# Method of types and Jaynes' entropy concentration theorem

## Setting and conventions

Each of $M$ sites is in one of $d$ states $i=0,\dots,d-1$. State $i$ has a degeneracy $g_i>0$ and the prior probability $p_i=g_i/g$, with $g=\sum_i g_i$. In the example below the sites are traps in a model gate oxide, and $i$ is the number of electrons on a trap.

A configuration with $n_i$ sites in state $i$ has the empirical frequencies $q_i=n_i/M$, called its *type*. We write $P_x(n)$ for the probability of the count vector $n$ when the sites are drawn independently from a distribution $x$. Logarithms are natural, $0\ln 0=0$, $0^0=1$, and $k$ is Boltzmann's constant. The relative entropy and the entropy per site are

$$D(q\Vert p)=\sum_i q_i\ln\frac{q_i}{p_i},\qquad S(q)=-k\sum_i q_i\ln\frac{q_i}{g_i}=k\ln g-kD(q\Vert p).$$

By Gibbs' inequality, $D(q\Vert p)\ge0$, with equality if and only if $q=p$.

We impose $m$ linear constraints $\sum_i f_{ai}q_i=F_a$, $a=1,\dots,m$. The symbols $f_i$ and $F$ stand for the vectors with $m$ components $f_{ai}$ and $F_a$. The distributions that obey the constraints form a set $K$, and a count vector is *admissible* if its type lies in $K$.

The premises are:

- **P1.** Before the constraints are imposed, the sites are independent and share the prior $p$, with all $p_i>0$.
- **P2.** The $f_{ai}$ are integers, $1\le m\le d-2$, and the $m$ vectors $(f_{a0},\dots,f_{a,d-1})$ together with $(1,\dots,1)$ are linearly independent.
- **P3.** $K$ contains a distribution $\bar q$ whose components are all positive.
- **P4.** $M\to\infty$ at fixed $d$, $p$, $f$ and $F$, through values of $M$ for which an admissible count vector exists.

## The result

**I. Probability of a type.** Under P1, for every $M\ge1$ and every type $q=n/M$,

$$(M+1)^{-d}\,e^{-MD(q\Vert p)}\le P_p(n)\le e^{-MD(q\Vert p)}.\tag{1}$$

**II. Concentration.** Under P1–P4, $S$ has a unique maximum $S_{\max}$ on $K$, reached at the exponentially tilted prior

$$q_i^*=\frac{p_i\,e^{-\lambda\cdot f_i}}{Z(\lambda)},\qquad Z(\lambda)=\sum_i p_i\,e^{-\lambda\cdot f_i},\tag{2}$$

with $\lambda$ fixed by the constraints. Conditioned on $q\in K$, the type converges in probability to $q^*$.

**III. Entropy deficit.** Under the same premises and conditioning, $X=2M[S_{\max}-S(q)]/k$ converges in distribution to a chi-squared variable with $\nu=d-m-1$ degrees of freedom, whose density is

$$\rho_\nu(X)=\frac{X^{\nu/2-1}e^{-X/2}}{2^{\nu/2}\,\Gamma(\nu/2)}.\tag{3}$$

### Two identities that follow from the definitions

Suppose that $K$ contains a distribution of the form (2); each route proves this separately. For every $q\in K$, the sum $\sum_i q_i\ln(q_i^*/p_i)=-\lambda\cdot F-\ln Z$ has the same value, which is therefore $D(q^*\Vert p)$. Splitting $\ln(q_i/p_i)$ into $\ln(q_i/q_i^*)+\ln(q_i^*/p_i)$ gives

$$D(q\Vert p)=D(q\Vert q^*)+D(q^*\Vert p),\qquad X=2MD(q\Vert q^*).\tag{4}$$

By Gibbs' inequality, $q^*$ is then the unique maximum of $S$ on $K$.

Next define the scaled fluctuations $y_i=(n_i-Mq_i^*)/\sqrt{Mq_i^*}$. Put $q_i=q_i^*(1+\delta_i)$ with $\delta_i=y_i/\sqrt{Mq_i^*}$, and use $(1+\delta)\ln(1+\delta)=\delta+\delta^2/2+O(\delta^3)$. The linear terms cancel because $\sum_i q_i^*\delta_i=0$, so

$$X=|y|^2+O(M^{-1/2})\tag{5}$$

uniformly on bounded sets of $y$. Normalisation and the constraints say that $y$ is orthogonal to the vectors $b_0,b_1,\dots,b_m$ with components

$$b_{0i}=\sqrt{q_i^*},\qquad b_{ai}=\sqrt{q_i^*}\,(f_{ai}-F_a).$$

These vectors are independent by P2, so their orthogonal complement $W$ has dimension $\nu=d-m-1$.

## Route A: counting configurations

This route evaluates the probability of each type and sums over the admissible ones.

### A1. The bounds

There are $M!/\prod_i n_i!$ configurations of type $q$, each with probability $\prod_i p_i^{n_i}=e^{-MD(q\Vert p)}\prod_i q_i^{n_i}$. Hence

$$P_p(n)=\frac{M!}{\prod_i n_i!}\prod_i p_i^{n_i}=e^{-MD(q\Vert p)}\,P_q(n).\tag{6}$$

Since $P_q(n)\le1$, the upper bound in (1) follows.

For the lower bound we show that $n$ is a most probable count vector under $q$. A vector $n'$ that occupies a state with $q_i=0$ has probability zero. For any other $n'$, with products over the states that have $n_i\ge1$,

$$\frac{P_q(n')}{P_q(n)}=\prod_i\frac{n_i!}{n_i'!}\left(\frac{n_i}{M}\right)^{n_i'-n_i}.$$

Integers $a\ge1$ and $b\ge0$ obey $a!/b!\le a^{a-b}$. For $a\ge b$ the left side is a product of $a-b$ factors, none above $a$. For $a<b$ it is the reciprocal of a product of $b-a$ factors, each above $a$. The ratio is therefore at most $\prod_i M^{n_i-n_i'}=1$, because both vectors sum to $M$.

Each count takes one of $M+1$ values, so there are at most $(M+1)^d$ types. Their probabilities under $q$ add up to one, and the largest is $P_q(n)$. Thus $P_q(n)\ge(M+1)^{-d}$, which with (6) completes statement I.

### A2. The most probable frequencies

The function $D(q\Vert p)$ is continuous on the compact convex set $K$ and so has a minimum there. Suppose the minimiser had a vanishing component. Moving a fraction $t$ of the way towards $\bar q$ would change $D$ by $c\,t\ln t+O(t)$ with $c>0$, which is negative for small $t$. The minimiser therefore has positive components, and Lagrange's condition applies:

$$\ln\frac{q_i}{p_i}+1+\mu+\lambda\cdot f_i=0.$$

Eliminating the multiplier $\mu$ by normalisation gives (2), so (4) and (5) hold.

### A3. Concentration

Two admissible vectors differ by an integer vector $v$ with $\sum_i v_i=0$ and $\sum_i f_iv_i=0$. By P2 these equations have integer coefficients and rank $m+1$, so their integer solutions form a lattice of rank $\nu$ that does not depend on $M$. The admissible vectors are the non-negative points of a translate of this lattice, and $Mq^*$ lies in the plane of that translate.

Some point $n^\dagger$ of the translate is thus within a fixed distance $R$ of $Mq^*$. For large $M$ its components are positive, so it is admissible. With $q^\dagger=n^\dagger/M$ and $q^*_{\min}=\min_i q_i^*$, the inequality $\ln x\le x-1$ gives

$$MD(q^\dagger\Vert q^*)\le M\sum_i\frac{(q_i^\dagger-q_i^*)^2}{q_i^*}\le\frac{R^2}{Mq^*_{\min}},$$

which is below one for large $M$.

By (1) and (4), this single type gives the event $q\in K$ a probability of at least $(M+1)^{-d}e^{-MD(q^*\Vert p)-1}$. The admissible types with $D(q\Vert q^*)\ge\varepsilon$ together have a probability of at most $(M+1)^de^{-MD(q^*\Vert p)-M\varepsilon}$. Dividing, we find for large $M$

$$\Pr\big[D(q\Vert q^*)\ge\varepsilon\;\big|\;q\in K\big]\le(M+1)^{2d}\,e^{1-M\varepsilon}.\tag{7}$$

As a function of $q$, $D(q\Vert q^*)$ has a diagonal Hessian with entries $1/q_i\ge1$, and its first-order change at $q^*$ vanishes for normalised $q$. Taylor's theorem then gives

$$D(q\Vert q^*)\ge\tfrac12|q-q^*|^2.\tag{8}$$

The right side of (7) tends to zero for every $\varepsilon>0$, so (7) and (8) prove statement II.

### A4. The chi-squared law

When all $n_i\ge1$, Stirling's formula turns (6) into

$$P_p(n)=\frac{e^{-MD(q^*\Vert p)}}{(2\pi M)^{(d-1)/2}}\;\frac{e^{-X/2}}{\sqrt{\prod_i q_i}}\left[1+O\Big(\sum_i\frac1{n_i}\Big)\right],\tag{9}$$

where (4) has been used. The first factor is common to all admissible types and cancels on conditioning. On bounded sets of $y$, the rest tends uniformly to a constant times $e^{-|y|^2/2}$, by (5).

The tails fall into two parts. Types with some $q_i<q_i^*/2$ have a total conditional probability that tends to zero, by (7) and (8). For the other types, $\prod_i q_i^{-1/2}$ and the bracket in (9) are bounded, and (8) gives $X\ge q^*_{\min}|y|^2$. Their weights are thus dominated by a fixed Gaussian.

The admissible values of $y$ lie on a regular grid in $W$ whose spacing shrinks as $M^{-1/2}$. Sums over the grid are Riemann sums, and the cell volume cancels between numerator and denominator of a conditional probability. The limiting density of $y$ on $W$ is therefore proportional to $e^{-|y|^2/2}$.

In $\nu$ dimensions the shell of radius $r=|y|$ has a weight proportional to $r^{\nu-1}e^{-r^2/2}\,\mathrm dr$. With $X=r^2$ this is proportional to $X^{\nu/2-1}e^{-X/2}\,\mathrm dX$, whose integral over $X>0$ is $2^{\nu/2}\Gamma(\nu/2)$. This is (3), and statement III is proved.

## Route B: generating functions and Fourier inversion

This route changes the distribution from which the sites are drawn and imposes the constraints through a Fourier integral. It uses no result of Route A.

### B1. The bounds

By independence, the generating function of the counts is

$$G(z)=\sum_n P_p(n)\prod_i z_i^{n_i}=\Big(\sum_i p_iz_i\Big)^M.$$

For $z_i\ge0$ no term of the sum exceeds $G(z)$. The choice $z_i=q_i/p_i$ gives $G=1$ and $\prod_i z_i^{n_i}=e^{MD(q\Vert p)}$. Hence $P_p(n)\,e^{MD(q\Vert p)}\le1$, the upper bound.

Replacing $z_i$ by $z_ix_i/p_i$ turns $G$ into the generating function for another positive distribution $x$. Comparing coefficients,

$$P_x(n)=P_p(n)\prod_i\Big(\frac{x_i}{p_i}\Big)^{n_i}=P_p(n)\,e^{MD(q\Vert p)-MD(q\Vert x)}.\tag{10}$$

By Gibbs' inequality, $P_x(n)\le P_p(n)\,e^{MD(q\Vert p)}$ for every $x$, so the same bound holds for any average over $x$. We average uniformly over the simplex of distributions, whose volume in the coordinates $x_1,\dots,x_{d-1}$ is $1/(d-1)!$. Dirichlet's integral of $\prod_i x_i^{n_i}$ over the simplex is $\prod_i n_i!/(M+d-1)!$. Multiplying by the multinomial coefficient gives

$$\langle P_x(n)\rangle=\frac{M!\,(d-1)!}{(M+d-1)!}=\prod_{j=1}^{d-1}\Big(1+\frac Mj\Big)^{-1}.$$

Each factor $1+M/j$ is at most $M+1$, so

$$P_p(n)\ge\binom{M+d-1}{d-1}^{-1}e^{-MD(q\Vert p)}\ge(M+1)^{-(d-1)}e^{-MD(q\Vert p)}.\tag{11}$$

This implies the lower bound in (1).

### B2. The tilt as a change of prior

Consider the function

$$\Psi(\lambda)=\ln Z(\lambda)+\lambda\cdot F=\ln\sum_i p_i\,e^{-\lambda\cdot(f_i-F)}.$$

For any unit vector $u$, the numbers $u\cdot(f_i-F)$ have mean zero under the positive distribution $\bar q$, and by P2 they do not all vanish. At least one of them is therefore negative. The unit sphere is compact, so the smallest of them is below some $-c<0$ for all $u$, and $\Psi(\lambda)\ge c|\lambda|+\ln\min_i p_i$.

It follows that $\Psi$ has a minimum. There its gradient $F-\sum_i q_i^*f_i$ vanishes, so the tilted distribution (2) lies in $K$, and (4) and (5) hold.

Setting $x=q^*$ in (10) and using (4), we obtain for every admissible $n$

$$P_p(n)=e^{-MD(q^*\Vert p)}\,P_{q^*}(n).\tag{12}$$

The factor does not depend on $n$. The priors $p$ and $q^*$ thus give the same conditional distribution on $K$, and from here on we draw the sites from $q^*$.

### B3. The conditional characteristic function

To a site in state $s$ assign the vector $\xi$ with components $\xi_i=(\delta_{is}-q_i^*)/\sqrt{q_i^*}$, where $\delta_{is}$ is the Kronecker symbol. It has mean zero, is orthogonal to the unit vector $b_0$, and has the covariance $C=1-b_0b_0^{\mathsf T}$, a projector. Its characteristic function is

$$\varphi(w)=\langle e^{\mathrm iw\cdot\xi}\rangle=1-\tfrac12|Cw|^2+O(|Cw|^3).$$

The vector $y$ is $M^{-1/2}$ times the sum of $M$ independent copies of $\xi$.

Let $B$ be the $d\times m$ matrix with columns $b_1,\dots,b_m$. These columns are orthogonal to $b_0$, and $B^{\mathsf T}\xi=f_s-F$. By P2 the differences $f_i-f_0$ generate a lattice of rank $m$. We subtract $f_0$ from all $f_i$ and from $F$, and express the results in a basis of that lattice. This leaves $K$, $q^*$ and $W$ unchanged and makes the differences generate $\mathbb Z^m$.

The constraints say that $T=\sum_i n_if_i-MF$ vanishes. By P2 and P4, $T$ is an integer vector, so the indicator of $T=0$ is $(2\pi)^{-m}\int e^{\mathrm i\theta\cdot T}\,\mathrm d^m\theta$ over the cube $[-\pi,\pi]^m$. The average over sites factorises, and

$$\langle e^{\mathrm it\cdot y}\mid q\in K\rangle=\frac{J_M(t)}{J_M(0)},\qquad J_M(t)=\int_{[-\pi,\pi]^m}\varphi\Big(\frac t{\sqrt M}+B\theta\Big)^M\mathrm d^m\theta.\tag{13}$$

### B4. The limit

The equality $|\varphi(B\theta)|=1$ requires all terms of the average to have the same phase, so that every $\theta\cdot(f_i-f_0)$ is a multiple of $2\pi$. Since the differences generate $\mathbb Z^m$, this forces $\theta=0$ within the cube. Outside a small ball around the origin, the modulus of $\varphi$ in (13) therefore stays below a constant less than one for large $M$. That region contributes an amount that falls exponentially with $M$.

Inside the ball put $\theta=u/\sqrt M$. The integrand tends to $\exp[-\frac12|C(t+Bu)|^2]$. For a small enough ball and large $M$, the expansion of $\varphi$ bounds its modulus by $\exp[-\frac14|C(t+Bu)|^2]$, so dominated convergence applies.

Write $C=\Pi+\Pi_B$, where $\Pi$ projects onto $W$ and $\Pi_B$ onto the span of the columns of $B$. Then

$$|C(t+Bu)|^2=|\Pi t|^2+|\Pi_Bt+Bu|^2.$$

A shift of $u$ absorbs $\Pi_Bt$, and the Gaussian integral gives

$$M^{m/2}J_M(t)\to\frac{(2\pi)^{m/2}}{\sqrt{\det B^{\mathsf T}B}}\;e^{-|\Pi t|^2/2}.\tag{14}$$

The ratio in (13) thus tends to $e^{-|\Pi t|^2/2}$. By Lévy's continuity theorem, $y$ converges in distribution to a centred Gaussian vector with covariance $\Pi$. In particular $y$ is bounded in probability, so $q_i-q_i^*=y_i\sqrt{q_i^*/M}$ tends to zero in probability. This is statement II.

The projector $\Pi$ has $\nu$ eigenvalues equal to one, and the others are zero. By (5), the limit of $X$ is a sum of $\nu$ squares of independent standard normal variables. Its Laplace transform is $\langle e^{-\tau X}\rangle=(1+2\tau)^{-\nu/2}$ for $\tau\ge0$, which is the transform of (3). This is statement III.

The probability of $T=0$ under $q^*$ is $J_M(0)/(2\pi)^m$. Equations (12) and (14) therefore also give the probability of the constraints under the original prior:

$$\Pr[q\in K]\sim\frac{e^{-MD(q^*\Vert p)}}{(2\pi M)^{m/2}\sqrt{\det B^{\mathsf T}B}},\tag{15}$$

where $\sim$ means that the ratio of the two sides tends to one.

## Both routes on a model gate oxide

We assume identical, non-interacting traps, each with one orbital that holds $i=0$, $1$ or $2$ electrons. Spin gives the degeneracies $(1,2,1)$ and the prior $p=(\frac14,\frac12,\frac14)$. The single constraint fixes the electron number $N=MF$, so $f_i=i$, $d=3$, $m=1$ and $\nu=1$. We assume $M$ = 450 traps and $N$ = 300 electrons, a filling of $F=2/3$. All numbers below belong to this model.

The tilted prior is proportional to $(1,2z,z^2)$ with $z=e^{-\lambda}$. The constraint $2z/(1+z)=F$ gives $z=1/2$, so $q^*=(\frac49,\frac49,\frac19)$ and $S_{\max}/k$ = 1.273.

**Route A.** The admissible vectors are $n=(M-N+n_2,\;N-2n_2,\;n_2)$, spaced by the lattice vector $(1,-2,1)$. With $\Delta=n_2-M/9$,

$$|y|^2=\frac{\Delta^2}{M}\Big(\frac1{q_0^*}+\frac4{q_1^*}+\frac1{q_2^*}\Big)=\frac{81\,\Delta^2}{4M}.$$

The Gaussian weight $e^{-|y|^2/2}$ gives the number of doubly occupied traps the variance $4M/81$.

**Route B.** Here $b_0=(2,2,1)/3$ and $b_1=(-4,2,4)/9$, so $B^{\mathsf T}B=4/9$ and $\Pi$ projects onto $(1,-2,2)/3$. The Gaussian variance of $n_2$ is $Mq_2^*\Pi_{22}=4M/81$, as in Route A.

**Finite sums.** The conditioning makes all $\binom{2M}{N}$ placements of the electrons in the spin orbitals equally probable, so

$$\Pr[n\mid q\in K]=\frac{M!\;2^{n_1}}{n_0!\,n_1!\,n_2!}\binom{2M}{N}^{-1}.\tag{16}$$

Summing over (16) gives the variance 22.23, against $4M/81$ = 22.22. The probability of the constraint, $4^{-M}\binom{2M}{N}$, is 2.062 × 10⁻²⁴, and (15) gives 2.063 × 10⁻²⁴.

For $\nu=1$, the probability that $X$ exceeds $x$ tends to $\operatorname{erfc}\sqrt{x/2}$. This equals the chosen level 0.05 at $x_c$ = 3.84. Sums over (16) at the same filling give:

| $M$ | Mean of $X$ | Probability of $X>x_c$ |
|---|---|---|
| 18 | 1.155 | 0.102 |
| 90 | 1.021 | 0.031 |
| 450 | 1.004 | 0.043 |
| Density (3) | 1 | 0.050 |

For $M$ = 450, the threshold corresponds to an entropy deficit per site of $(S_{\max}-S)/k=x_c/2M$ = 0.00427.

**A made-up reading.** Take the admissible counts $n$ = (185, 230, 35). Their unconditioned probability has $\ln P_p(n)$ = -62.1, between the logarithms -74.5 and -56.2 of the bounds (1). Their entropy deficit gives $X$ = 10.5, which exceeds $x_c$. The conditional probability of a deficit at least this large is 0.0015 from (16) and 0.0012 from the density (3).

The exact $\ln P_p(n)$ runs almost parallel to its bounds and peaks close to their common maximum at $n_2=Mq_2^*$ = 50. The figure follows it along the admissible counts for $M$ = 450 and $N$ = 300, with $n_2$ drawn as a continuous variable, together with the two bounds (1) and the sharper binomial lower bound in (11). By (4), each bound lies $X/2$ below its own maximum, a drop of 5.2 at the reading $n_2$ = 35.

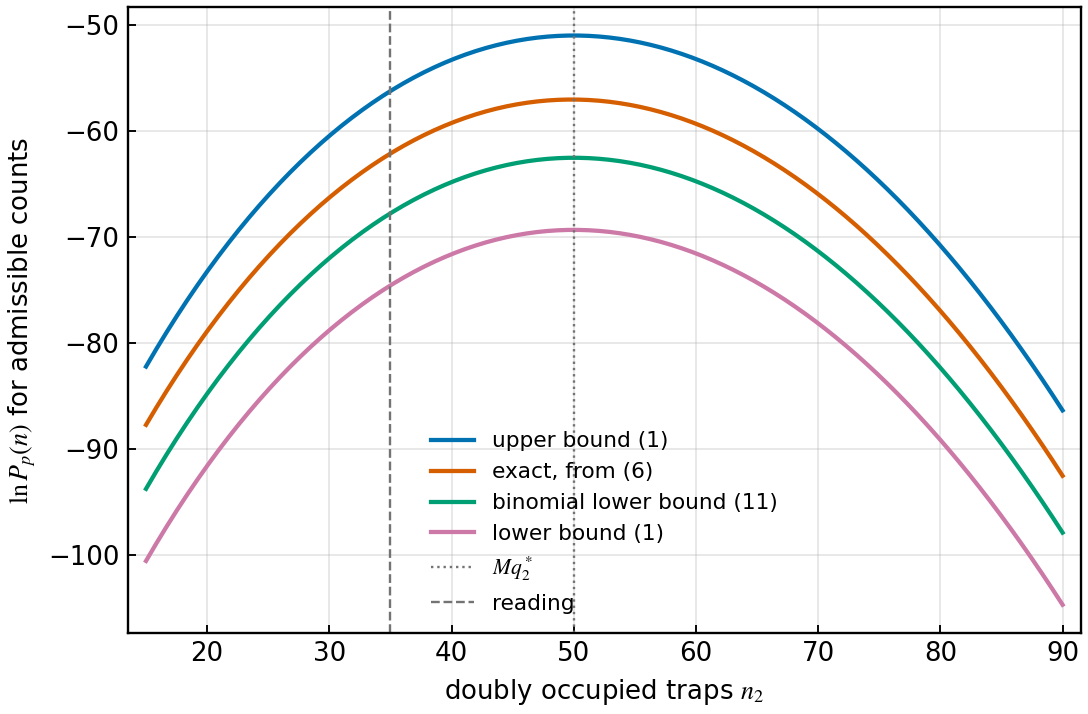

## What each route assumes

Both routes prove statement I from P1 alone, for finite $M$. Both prove II and III as limits under P1–P4, and they share Gibbs' inequality and the identities (4) and (5). They use the premises at different steps.

| Premise | Use in Route A | Use in Route B |
|---|---|---|
| P1: independent sites | Configurations of one type are equally probable, giving (6) | The generating and characteristic functions are $M$th powers |
| P2: integer $f_{ai}$ | The admissible counts lie on a lattice of rank $\nu$ | The constraint is a Fourier integral over a cube |
| P2: linear independence | The shell lies in $\nu$ dimensions | $B^{\mathsf T}B$ is invertible and $\Pi$ has rank $\nu$ |
| P3: a positive point in $K$ | The minimiser is positive, so Lagrange's condition and Stirling's formula apply | $\Psi$ has a minimum at finite $\lambda$ |
| P4: admissible $M$, fixed $d$ | The type $q^\dagger$ exists, and the prefactor in (7) is a polynomial in $M$ | $MF$ is an integer vector, and $\varphi$ does not depend on $M$ |

Route A calls on Lagrange multipliers, Stirling's formula and the convergence of Riemann sums. It needs statement I to prove II, and it needs the resulting bound (7) to control the tails in III. Besides the three statements, it yields that exponential bound.

Route B calls on Dirichlet's integral, dominated convergence and Lévy's theorem. It reaches II and III together, without using the bounds (1). Besides the three statements, it yields the sharper lower bound (11) and the probability (15) of the constraints.

The trap model shows why the premises are stated:

- **Independent sites.** If all traps copied the state of one trap drawn from $p$, the type $(1,0,0)$ would have probability $1/4$. For $M>1$ this violates the upper bound $4^{-M}$ in (1).
- **Independent constraints.** Listing the electron-number constraint twice leaves $K$ and $X$ unchanged but lowers $d-m-1$ by one. The number $m$ must count independent constraints.
- **A positive point in $K$.** At $F=0$ the set $K$ is the single point $(1,0,0)$. Then $X=0$ for every $M$, although $d-m-1=1$.
- **Admissible $M$.** At $F=2/3$ the electron number $MF$ is an integer when $M$ is a multiple of 3. For other $M$ the event $q\in K$ is empty, and the conditional distribution is undefined.